# Mean bond-breaking time by vibrational ladder climbing

## Statement

A bond vibrates as a harmonic oscillator with levels $n=0,1,2,\dots$ and quantum $\hbar\omega$. It breaks on first reaching level $N\ge 1$. Below $N$ its level follows a continuous-time Markov chain with constant rates

$$w_{n\to n+1}=(n+1)A,\qquad w_{n\to n-1}=nB,\qquad r=\frac{A}{B},\qquad A,B>0 .$$

The mean time from $n=0$ to breaking is

$$T=\frac1A\sum_{n=1}^{N}\frac1n\sum_{j=0}^{n-1}r^{-j}. \tag{1}$$

Define the breaking rate as $R=1/T$. For $r\to0$,

$$\frac{R}{N A\,r^{N-1}}\to 1. \tag{2}$$

If $A$ is proportional to the current $I$ and $B$ is constant, $R$ therefore follows $I^N$ in the limit $I\to0$. Problems 1 to 5 prove these statements and extend the current law to electrons that also drive downward steps. Problem 6 applies them to a model of hydrogen removal from Ge(100) by a scanning tunnelling microscope (STM).

## Problem 1. Rates of the rungs

The bond coordinate $q$ couples to its surroundings through a weak term $qX$, where $X$ acts on the surroundings alone. Golden-rule rates are $w_{n\to m}=|\langle m|q|n\rangle|^2S(E_m-E_n)$, where $S$ depends on the energy handed to the bond and not on $n$ separately. Show that the rates have the form given in the statement.

**Solution.** Let $b$ be the lowering operator and $\mu$ the mass of the mode. With $\ell=\sqrt{\hbar/(\mu\omega)}$,

$$q=\frac{\ell}{\sqrt2}\,(b+b^\dagger),\qquad b|n\rangle=\sqrt n\,|n-1\rangle,\qquad b^\dagger|n\rangle=\sqrt{n+1}\,|n+1\rangle .$$

Hence

$$|\langle n+1|q|n\rangle|^2=\frac{\ell^2}{2}(n+1),\qquad |\langle n-1|q|n\rangle|^2=\frac{\ell^2}{2}\,n,$$

and all other matrix elements of $q$ vanish. Each upward step takes up $\hbar\omega$ and each downward step gives off $\hbar\omega$, so $S$ has the same two values on every rung. The rates are $(n+1)A$ and $nB$ with

$$A=\frac{\ell^2}{2}S(\hbar\omega),\qquad B=\frac{\ell^2}{2}S(-\hbar\omega).$$

Thus $A$ is the rate of $0\to1$ and $B$ the rate of $1\to0$.

## Problem 2. Mean time for one rung

Let $\tau_n$ be the mean time from level $n$ to the first arrival at $n+1$. Show that

$$\tau_n=\frac{1}{(n+1)A}\sum_{j=0}^{n}r^{-j}. \tag{3}$$

**Solution.** Write $u=(n+1)A$ and $d=nB$. Each visit to level $n$ lasts $1/(u+d)$ on average and ends upward with probability $u/(u+d)$. The number of downward exits before the upward one is geometrically distributed, with mean $d/u$. The mean number of visits is therefore $1+d/u$, and the mean total time spent at level $n$ is

$$\left(1+\frac du\right)\frac1{u+d}=\frac1u .$$

Each downward exit costs a further mean time $\tau_{n-1}$ for the return to $n$. By the Markov property these return times are independent of the number of exits, so

$$\tau_n=\frac{1}{(n+1)A}+\frac{nB}{(n+1)A}\,\tau_{n-1},\qquad \tau_0=\frac1A .$$

Set $y_n=(n+1)\tau_n$. Because $n\tau_{n-1}=y_{n-1}$, the factors of $n$ disappear:

$$y_n=\frac1A+\frac1r\,y_{n-1},\qquad y_0=\frac1A .$$

Iteration gives $y_n=A^{-1}\sum_{j=0}^{n}r^{-j}$. Division by $n+1$ gives (3).

## Problem 3. Mean time for the whole ladder

Prove (1), and show that it can be written as a single sum over powers of $1/r$:

$$T=\frac1A\sum_{j=0}^{N-1}c_j\,r^{-j},\qquad c_j=\sum_{n=j+1}^{N}\frac1n . \tag{4}$$

**Solution.** Steps join neighbouring levels, so a path from $0$ to $N$ reaches $1,2,\dots,N$ for the first time in that order. By the Markov property the mean times add:

$$T=\sum_{n=0}^{N-1}\tau_n .$$

Insert (3) and rename $n+1$ as $n$. This is (1). The double sum covers all pairs with $0\le j<n\le N$. Summing over $n$ first, at fixed $j$, gives (4).

For $N=2$ the formula reads

$$T=\frac1A+\frac{1}{2A}\left(1+\frac BA\right)=\frac{3A+B}{2A^2}.$$

At $r=1$ the inner sum in (1) equals $n$, so $T=N/A$ for every $N$.

## Problem 4. The limit of fast relaxation

Prove (2). For $N\ge2$ show also that $R<NA\,r^{N-1}$ at every $r>0$, and find the first correction to the limit.

**Solution.** Multiply (4) by $NA\,r^{N-1}$:

$$NA\,r^{N-1}T=N\sum_{j=0}^{N-1}c_j\,r^{N-1-j}.$$

The term $j=N-1$ equals $Nc_{N-1}=1$. All other terms carry positive powers of $r$ and vanish as $r\to0$, which proves (2). For $N\ge2$ these terms exist and are positive, so the left side exceeds 1 and $R<NA\,r^{N-1}$.

The term linear in $r$ has the coefficient

$$Nc_{N-2}=N\left(\frac1{N-1}+\frac1N\right)=\frac{2N-1}{N-1}.$$

Hence

$$R=NA\,r^{N-1}\left[1-\frac{2N-1}{N-1}\,r+O(r^2)\right],\qquad N\ge2 .$$

## Problem 5. Dependence on current

Let $e>0$ be the elementary charge and $I>0$ the magnitude of the tunnelling current. Take

$$A=\frac{fI}{e},\qquad B=\gamma+\kappa A,$$

where $f$ is the probability per electron of the step $0\to1$, $\gamma>0$ is the relaxation rate of level 1 into the solid, and $\kappa\ge0$ is the ratio of downward to upward rate constants due to the electrons. The quantities $f,\gamma,\kappa$ do not depend on $I$. The case $\kappa=0$ has constant $B$. Show that the local exponent $p=d\ln R/d\ln I$ is

$$p=1+\frac{\gamma}{B}\,\langle j\rangle,\qquad \langle j\rangle=\frac{\sum_{j=0}^{N-1} j\,c_j r^{-j}}{\sum_{j=0}^{N-1} c_j r^{-j}}, \tag{5}$$

and find its limits.

**Solution.** Write (4) as $T=\sum_j c_jB^jA^{-j-1}$. Since $A\propto I$, a logarithmic derivative in $I$ is one in $A$, and

$$\frac{d\ln B}{d\ln A}=\frac{\kappa A}{B}=1-\frac{\gamma}{B}.$$

The logarithmic derivative of the $j$th term of $T$ is

$$j\left(1-\frac\gamma B\right)-(j+1)=-1-\frac{\gamma}{B}\,j .$$

The derivative of $\ln T$ is the average of these values, weighted with the terms themselves. Because $R=1/T$, the sign reverses, and (5) follows.

For $N\ge2$ all weights are positive, so $0<\langle j\rangle<N-1$. With $0<\gamma/B\le1$ this gives

$$1<p<N .$$

- **$I\to0$:** here $r\to0$, $\langle j\rangle\to N-1$ and $\gamma/B\to1$, so $p\to N$. Equation (2) becomes
$$\frac{R}{N\gamma\,(A/\gamma)^N}\to1. \tag{6}$$
The limiting law is the same for every $\kappa$.
- **$I\to\infty$:** for $\kappa=0$, $r\to\infty$ and $\langle j\rangle\to0$. For $\kappa>0$, $\gamma/B\to0$ while $\langle j\rangle$ stays below $N-1$. In both cases $p\to1$.

## Problem 6. Hydrogen under an STM tip on Ge(100)

One hydrogen atom is bonded to a surface atom of Ge(100) below an STM tip. The model treats this bond as the ladder above, starting in level 0. The bias is fixed, and the current is set by the tip height. The solid takes quanta from the bond and returns none.

The assumed parameters are:

- vibrational quantum $\hbar\omega=$ 0.25 eV
- energy needed for removal, counted from level 0, $E_b=$ 1.9 eV
- excitation probability per electron $f=$ 0.001
- relaxation rate $\gamma=$ 10⁸ s$^{-1}$

Find the mean removal time and the local exponent at currents of 0.5, 1 and 2 nA, first for $\kappa=0$ and then for an assumed $\kappa=1$.

**Solution.** Removal occurs at the first level whose energy above level 0 reaches $E_b$. Seven quanta give 1.75 eV, which is less than $E_b$, and eight give 2 eV, which is more. Hence $N=8$.

At 1 nA the upward rate constant is $A=fI/e=$ 6.24 × 10⁶ s$^{-1}$. The ratio $r=A/(\gamma+\kappa A)$ is 0.0624 for $\kappa=0$ and 0.0587 for $\kappa=1$. Equations (4) and (5) give:

| $I$ (nA) | $T$ (s), $\kappa=0$ | $p$, $\kappa=0$ | $T$ (s), $\kappa=1$ | $p$, $\kappa=1$ |
|---|---|---|---|---|
| 0.5 | 1490 | 7.93 | 1840 | 7.72 |
| 1 | 6.23 | 7.86 | 9.44 | 7.46 |
| 2 | 0.0283 | 7.69 | 0.0623 | 6.98 |

The times for $\kappa=1$ are longer because every term with $j\ge1$ in $T=\sum_jc_jB^jA^{-j-1}$ grows with $B$.

The limiting law (6) gives a time of 5.43 s at 1 nA for both values of $\kappa$. This is shorter than both entries in the table, in line with the bound of Problem 4 and $B\ge\gamma$.

Doubling the current from 1 to 2 nA shortens the mean time by a factor of 220 for $\kappa=0$ and 152 for $\kappa=1$. Both factors lie below $2^8=$ 256, as $p<N$ requires. In this model, then, an exponent read from a finite current range lies below the number of rungs, and electron-driven downward steps lower it further at each current in the table.

The plot below shows the local exponent $p$ against the current for $N=8$, with $f=$ 0.001 and $\gamma=$ 10⁸ s$^{-1}$ held fixed. Both curves fall from near $N$ at small currents towards 1 at large currents. The curve for $\kappa=1$ starts to fall earlier but more gradually, so the two cross and it lies higher beyond the crossing.

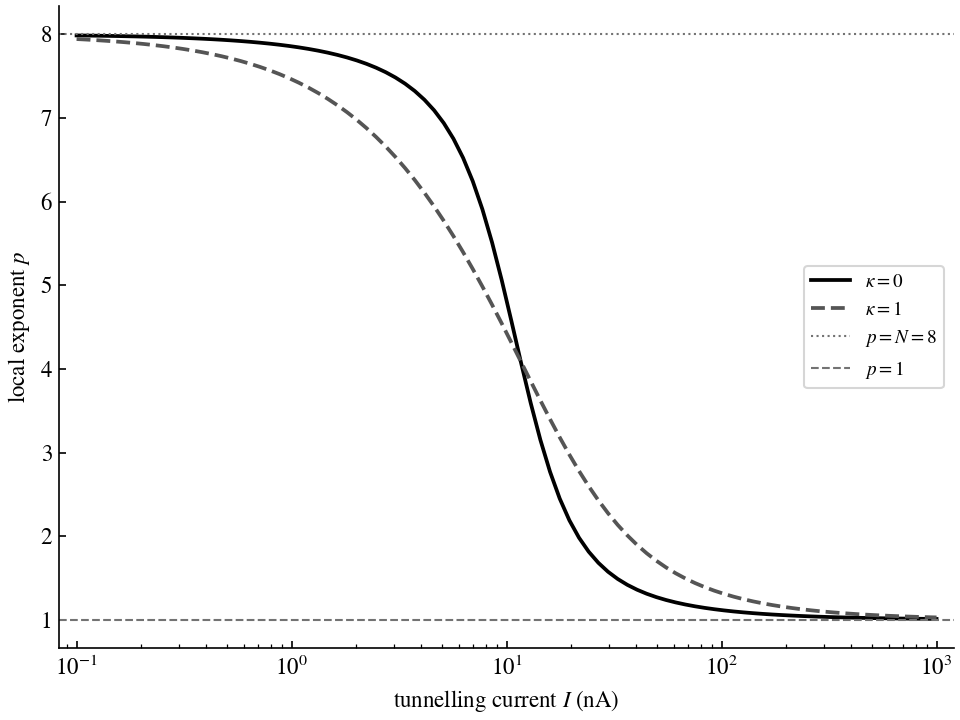

